Optimum stiffness of a gas-bearing ALD head

A gas-bearing head for spatial atomic layer deposition (ALD) floats above the wafer on a film of inert gas. The gas passes from a supply through a flow restrictor into a recess in the face of the head, and escapes through the gap between head and wafer. The stiffness k of this bearing is the restoring force per unit change of the gap h. From the premises below we derive

k = 3pₛA b(1 − b)/h,

where A is the effective area, pₛ is the supply gauge pressure, and b is the gauge pressure at the entrance to the gap divided by pₛ. At fixed h, A and pₛ, the stiffness is greatest when the restrictor is chosen to give b = 1/2, and its value is then 3pₛA/(4h).

1. Premises and conventions

P1. Geometry. We treat one bearing pad. It has a central recess surrounded by a flat rim, called the land. Pad and wafer are rigid. A guide keeps the land parallel to the wafer and leaves the head free to move along the normal. The wafer surface is at z = 0 and the land at z = h. The wafer may slide in its own plane with a constant velocity U.

P2. Pressures. Lower-case p denotes gauge pressure, that is, absolute pressure P minus the ambient pressure Pₐ. The supply is held at a constant pₛ > 0. The recess has a uniform pressure pᵣ. The outer edge of the land, the precursor and exhaust zones beyond it, and the back of the head are at p = 0.

P3. Gas. The gas is Newtonian and isothermal, with constant viscosity μ, and it does not slip at the walls. The pressure drop is small, pₛ ≪ Pₐ, and we take the density as constant. For an ideal gas, a wafer at rest and a capillary restrictor, section 8 bounds the effect of this last assumption on the stiffness.

P4. Flow. The flow is steady and laminar, and inertia is omitted. The gap is thin compared with the width of the land. We use the thin-film equations, in which the pressure is independent of z and the pressure gradient is balanced by viscous shear across the gap. Since the flow is steady at each value of h, the stiffness derived here is a static stiffness.

P5. Restrictor. The restrictor is linear: the volume flow through it is Q = C(pₛ − pᵣ). Its conductance C is independent of the pressures and of the gap.

P6. Load. An external load W, made up of the weight of the head and any applied force, presses the head towards the wafer and does not depend on h. The gas force F is counted positive when it pushes the head away from the wafer. The stiffness is defined as k = −dF/dh, with the derivative taken at constant pₛ and C.

2. Flow in the gap

Let u(z) be the gas velocity parallel to the wafer and ∇ the gradient in the plane of the wafer. By P4 the force balance on the gas is

μ ∂²u/∂z² = ∇p. (1)

The right side does not depend on z, so we can integrate twice. The no-slip conditions u = U at z = 0 and u = 0 at z = h fix the two constants:

u(z) = −z(h − z)∇p/(2μ) + U(1 − z/h). (2)

The volume flow per unit width, q, is the integral of u across the gap. The integral of z(h − z) from 0 to h is h³/6, and that of 1 − z/h is h/2. Hence

q = −h³∇p/(12μ) + hU/2. (3)

At constant density, steady conservation of mass requires ∇·q = 0. Both h and U are uniform over the land, so the second term of (3) has no divergence, and

∇²p = 0 on the land. (4)

The boundary values are p = pᵣ on the edge of the recess and p = 0 on the outer edge. Equation (4) is linear and has a unique solution for given boundary values, so we can write

p = pᵣ f(x, y). (5)

Here f solves Laplace's equation on the land, with f = 1 on the recess edge and f = 0 on the outer edge. We extend it by setting f = 1 over the recess. By the maximum principle, 0 ≤ f ≤ 1. Neither the equation for f nor its boundary values contain h, μ or U. A change of gap therefore rescales the pressure distribution through pᵣ and leaves its shape unchanged.

3. Effective area and gap conductance

The gas force is the integral of the gauge pressure over the pad. With dS the element of area, (5) gives

F = A pᵣ, where A = ∫ f dS. (6)

This defines the effective area A. It is fixed by the outline of the recess and the land, and it is independent of h.

The flow leaving the recess is the integral of q·n around the recess edge, where n is the unit normal pointing from the recess into the land. The sliding term of (3) contributes (h/2) U·∮ n dl. This vanishes, because the normal integrates to zero around a closed curve: the wafer drags as much gas into the recess on one side as it drags out on the other. The pressure term leaves

Q = G pᵣ, where G = σh³/(12μ) and σ = −∮ (∂f/∂n) dl. (7)

We call G the gap conductance. The shape factor σ is a pure number and is independent of h. Green's identity, with the boundary values of f, shows that σ equals the integral of |∇f|² over the land, so σ > 0. The sliding velocity appears in neither (6) nor (7).

For a circular pad with recess radius r₁ and outer radius r₂, Laplace's equation reads d(r df/dr)/dr = 0. Its solution with the required boundary values is

f = ln(r₂/r)/ln(r₂/r₁) for r₁ ≤ r ≤ r₂. (8)

The slope is df/dr = −1/[r ln(r₂/r₁)]. Multiplying its magnitude at r₁ by the circumference 2πr₁ gives σ. For the area, integration by parts gives

∫ 2πr f dr = −πr₁² + π(r₂² − r₁²)/[2 ln(r₂/r₁)],

with the integral running from r₁ to r₂. The recess adds πr₁², which cancels the first term. Thus

σ = 2π/ln(r₂/r₁), A = π(r₂² − r₁²)/[2 ln(r₂/r₁)]. (9)

4. A linear restrictor

A capillary of bore diameter d and length L, carrying fully developed laminar flow with no entrance or exit losses, satisfies P5. To see this, let v(s) be the axial velocity at distance s from the axis and let Δp = pₛ − pᵣ. The balance of shear and pressure is

(μ/s) d(s dv/ds)/ds = −Δp/L.

The solution that is finite on the axis and zero at the wall is v = Δp(d²/4 − s²)/(4μL). Integrating 2πs v from s = 0 to d/2 gives the Hagen–Poiseuille law Q = CΔp, with

C = πd⁴/(128μL). (10)

5. Pressure ratio and equilibrium gap

In steady flow, the gas that enters through the restrictor leaves through the gap. P5 and (7) then give

C(pₛ − pᵣ) = G pᵣ.

Solving for the pressure ratio b = pᵣ/pₛ, we find

b = C/(C + G), 1 − b = G/(C + G). (11)

The fraction b of the supply pressure is dropped across the land, and the fraction 1 − b across the restrictor.

Define the matched gap hₘ as the gap at which G = C. By (7), hₘ = (12μC/σ)^(1/3) and G/C = (h/hₘ)³. Equations (6) and (11) give the force as a function of gap:

F = A pₛ b = A pₛ/[1 + (h/hₘ)³]. (12)

As h increases from zero, F falls strictly from A pₛ towards zero. The equilibrium condition F = W therefore has one solution for each load in the range 0 < W < A pₛ. That solution is

b = W/(A pₛ), h = hₘ [(1 − b)/b]^(1/3). (13)

For a freely floating head, then, the load and the supply pressure set b, and the restrictor sets the gap at which this b is reached. The gap tends to zero as W approaches A pₛ. The load reserve, meaning the extra load that closes the gap, is A pₛ(1 − b).

6. Stiffness

Because A is independent of h and pₛ is held constant, (12) gives k = −A pₛ db/dh. The gap enters b through G, and since G is proportional to h³,

dG/dh = 3(G/h).

Differentiating the first of equations (11) at constant C gives

db/dh = −3(G/h) [C/(C + G)²] = −(3/h) [C/(C + G)] [G/(C + G)].

By (11), the last two brackets are b and 1 − b. Therefore

db/dh = −3b(1 − b)/h, (14)

and the stiffness is

k = 3pₛA b(1 − b)/h. (15)

The stiffness is positive for 0 < b < 1, so the force is a restoring one. When the head moves towards the wafer, G falls and less gas flows. The pressure drop across the restrictor falls with the flow, so the recess pressure rises and pushes the head back.

Each factor in (15) has a meaning. The product A pₛ b is the force that the film carries. The factor 3 is the exponent of h in the gap conductance. The factor 1 − b is the fractional rise of recess pressure per fractional fall of G. As b approaches 1, the recess pressure is already close to the supply pressure and has little room to rise. As b approaches 0, the recess pressure responds strongly in proportion to itself, but the force that it carries tends to zero. At fixed h and pₛ, the stiffness vanishes in both limits.

7. The optimum at fixed gap

We now compare designs that have the same pad, the same supply pressure and the same working gap, but different restrictors. Each design carries the load W = A pₛ b that holds it at this gap. Since G is the same for all of them, (11) shows that b takes each value between 0 and 1 once as C runs from zero to infinity.

The prefactor 3pₛA/h in (15) is common to all these designs. Completing the square in the remaining factor gives

b(1 − b) = 1/4 − (b − 1/2)².

The square is zero at b = 1/2 and positive elsewhere, so the global maximum is

kₘₐₓ = 3pₛA/(4h) at b = 1/2. (16)

By (11), this is the condition C = G: the restrictor is matched to the gap, and each takes half of the supply pressure. The load required is W = A pₛ/2.

For a capillary feeding a circular pad, we set (10) equal to G and use σ from (9). The viscosity cancels, and the matched bore dₘ obeys

dₘ⁴ = 64Lh³/[3 ln(r₂/r₁)]. (17)

To measure the cost of a mismatch, define λ = C/G. Then b = λ/(1 + λ), and for capillaries of equal length λ = (d/dₘ)⁴. Dividing (15) by (16) gives

k/kₘₐₓ = 4b(1 − b) = 4λ/(1 + λ)². (18)

This ratio is unchanged when λ is replaced by 1/λ. A conductance too large by some factor therefore costs as much stiffness as one too small by the same factor. The stiffness is at least 3/4 of its maximum for 1/3 ≤ λ ≤ 3, which corresponds to a bore between 0.760 and 1.32 times dₘ. We call a restrictor oversized when λ > 1, or equivalently b > 1/2.

The location of the maximum depends on what is held fixed, as two other comparisons show.

Fixed load and gap. Here the supply pressure is adjusted along with the restrictor, so that pₛ = W/(Ab). Substitution in (15) gives

k = 3(1 − b)W/h. (19)

This increases steadily as b is lowered and has no maximum at b = 1/2. The price is a higher supply pressure, which must continue to satisfy P3.

Fixed restrictor and supply. Here the load is varied and the gap follows it according to (13). Eliminating h from (15) gives

k = (3pₛA/hₘ) b^(4/3) (1 − b)^(2/3). (20)

The derivative of ln k with respect to b is 4/(3b) − 2/[3(1 − b)]. It changes from positive to negative at b = 2/3, so the maximum of this comparison lies there. The value b = 1/2 belongs to the comparison at fixed gap and fixed supply pressure.

Equations (15), (19) and (20) give the stiffness in the three comparisons, and the figure plots them against b, starting from one matched design with b = 1/2 and dividing by its stiffness k₀ = 3pₛA/(4h). At fixed gap and supply this design is the top of a symmetric parabola, whereas at fixed restrictor and supply the stiffness goes on rising to 1.12 k₀ at b = 2/3. At fixed load and gap it rises along a straight line as b is lowered, but the supply pressure must grow as 1/b, so the line holds only as long as P3 does.

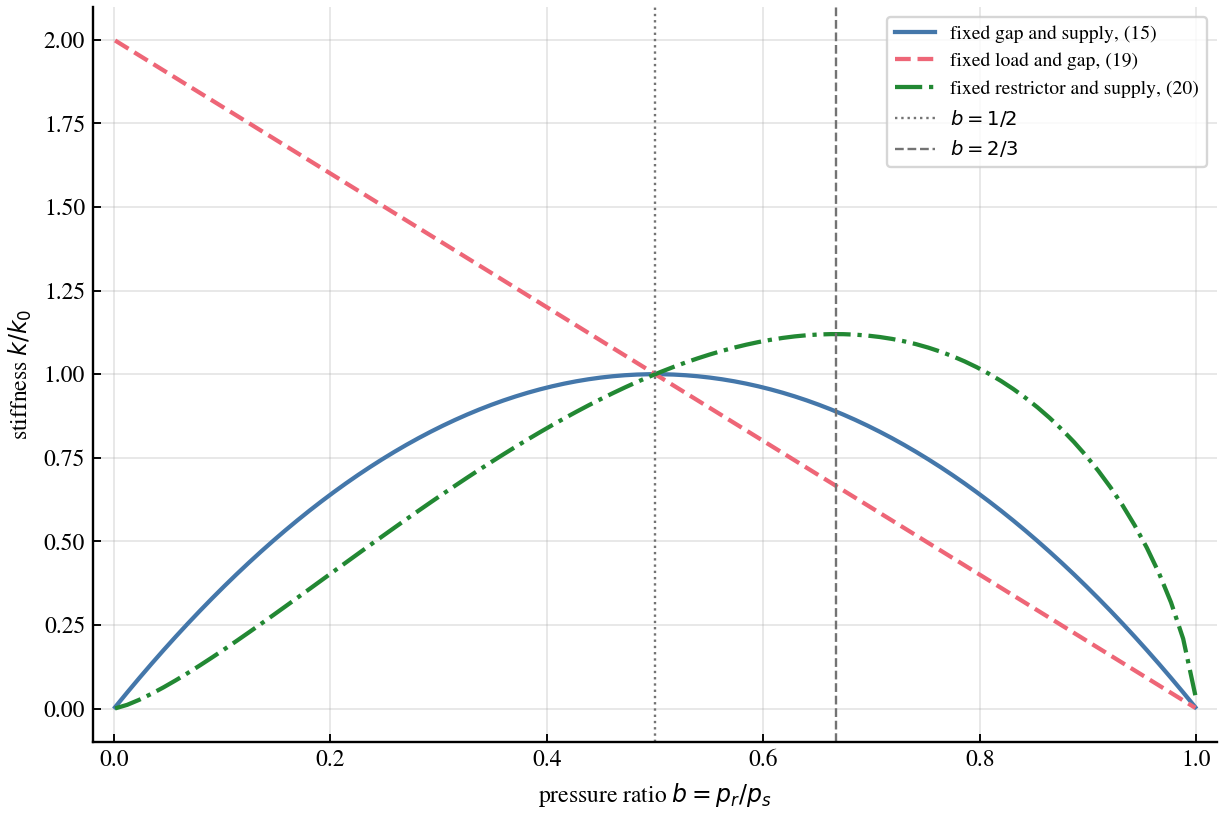

8. How small the pressure drop must be

To bound the effect of the constant-density assumption, take an isothermal ideal gas with density ρ = ρₐP/Pₐ, where ρₐ is the density at ambient pressure. In this section the wafer is at rest and the restrictor is a capillary. The viscous flow laws of sections 2 and 4 are applied locally. Write Pₛ and Pᵣ for the absolute supply and recess pressures, and let ε = pₛ/Pₐ.

The mass flow per unit width in the gap is ρq. Since P∇P = ∇(P²)/2, equation (3) gives

ρq = −[ρₐ/(2Pₐ)] [h³/(12μ)] ∇(P²).

Conservation of mass now makes P² satisfy Laplace's equation, so P² − Pₐ² = (Pᵣ² − Pₐ²) f with the same f as before. The mass flow through the gap is ρₐG(Pᵣ² − Pₐ²)/(2Pₐ).

In the capillary, the local volume flow is −CL dP/dξ, where ξ is the distance along the bore. Multiplying by ρ gives the mass flow, which is constant along the bore. Integration over the length L shows that it equals ρₐC(Pₛ² − Pᵣ²)/(2Pₐ). Equating the two mass flows gives

(Pᵣ² − Pₐ²)/(Pₛ² − Pₐ²) = C/(C + G).

In this section we keep the symbol b for C/(C + G), so that (14) still holds. The pressure over the pad is then given by

P² = Pₐ² + b(Pₛ² − Pₐ²) f. (21)

The force is the integral of P − Pₐ over the pad. Differentiating (21) gives ∂P/∂h = (Pₛ² − Pₐ²) f (db/dh)/(2P). We insert (14) and the identity Pₛ² − Pₐ² = 2Pₐpₛ(1 + ε/2), and integrate over the pad. The stiffness k* of the compressible film, divided by the value (15) for the same gap, supply and restrictor, is

k*/k = (1 + ε/2) (1/A) ∫ f (Pₐ/P) dS. (22)

By (6), the last factor is an average of Pₐ/P with the non-negative weight f/A. Equation (21) puts P between Pₐ and Pₛ, so this average lies between 1/(1 + ε) and 1. Since (1 + ε/2)/(1 + ε) = 1 − ε/[2(1 + ε)], which exceeds 1 − ε/2, we obtain

|k*/k − 1| ≤ ε/2. (23)

Under the premises of this section, compressibility changes the stiffness by a fraction of at most pₛ/(2Pₐ), whatever the value of b.

9. Numerical illustration: an oversized restrictor

Consider a model circular pad over a wafer at rest. Its assumed parameters are a recess radius r₁ = 2 mm, an outer radius r₂ = 10 mm, a capillary length L = 50 mm and a gas viscosity μ = 20 μPa s. All the results below belong to this model. The operating conditions are an ambient pressure of 100 kPa, a supply gauge pressure of 5 kPa and a gap of 20 μm. An oversized restrictor makes the pad run at b = 0.9 at this gap.

Equation (9) gives σ = 3.90 and A = 93.7 mm². From (7), the gap conductance is G = 0.130 mm³/(s Pa). The mismatch is λ = b/(1 − b) = 9.0, so C = 1.17 mm³/(s Pa). By (10) the bore is 0.467 mm, which is 1.73 times the matched bore of 0.270 mm given by (17).

The recess pressure is 4.50 kPa, the flow is 0.586 cm³/s, and the pad carries W = 422 mN. Equations (15) and (16) give

k = 6.32 N/mm, kₘₐₓ = 17.6 N/mm.

The pad thus has 36 percent of the stiffness available at this gap and supply pressure. Its load reserve is 46.8 mN. An extra load of 20 mN raises b to 0.943 and, by (13), narrows the gap by 3.64 μm.

Now fit the matched capillary. The outcome depends on what is done with the load and the supply.

(a) Load and supply unchanged. By (13), b stays at 0.9, and the head sinks to a gap of 9.61 μm. The stiffness rises to 13.2 N/mm because h is smaller, but the restrictor is oversized for the new gap by the same factor λ as before.

(b) Supply unchanged, load reduced to 234 mN. The gap returns to 20 μm with b = 1/2. This is the optimum (16), and the stiffness is 2.78 times its original value. The load reserve grows to 234 mN, and the same extra load of 20 mN narrows the gap by 1.11 μm.

(c) Load unchanged, supply raised to 9 kPa. The gap is again 20 μm with b = 1/2. The recess pressure and the flow have their original values, because W, A and G do. By (19) the stiffness is 31.6 N/mm, or 5.0 times the original.

For the original supply pressure, ε = 0.050, so (23) limits the compressibility correction to 2.5 percent. Evaluating (22) gives k*/k = 1.001 for the oversized restrictor and 1.011 for the matched one. At a gap of 20 μm and a supply of 5 kPa, narrowing the bore from 0.467 mm to 0.270 mm and reducing the load to A pₛ/2 raises the constant-density stiffness of the model pad from 6.32 N/mm to its maximum of 17.6 N/mm.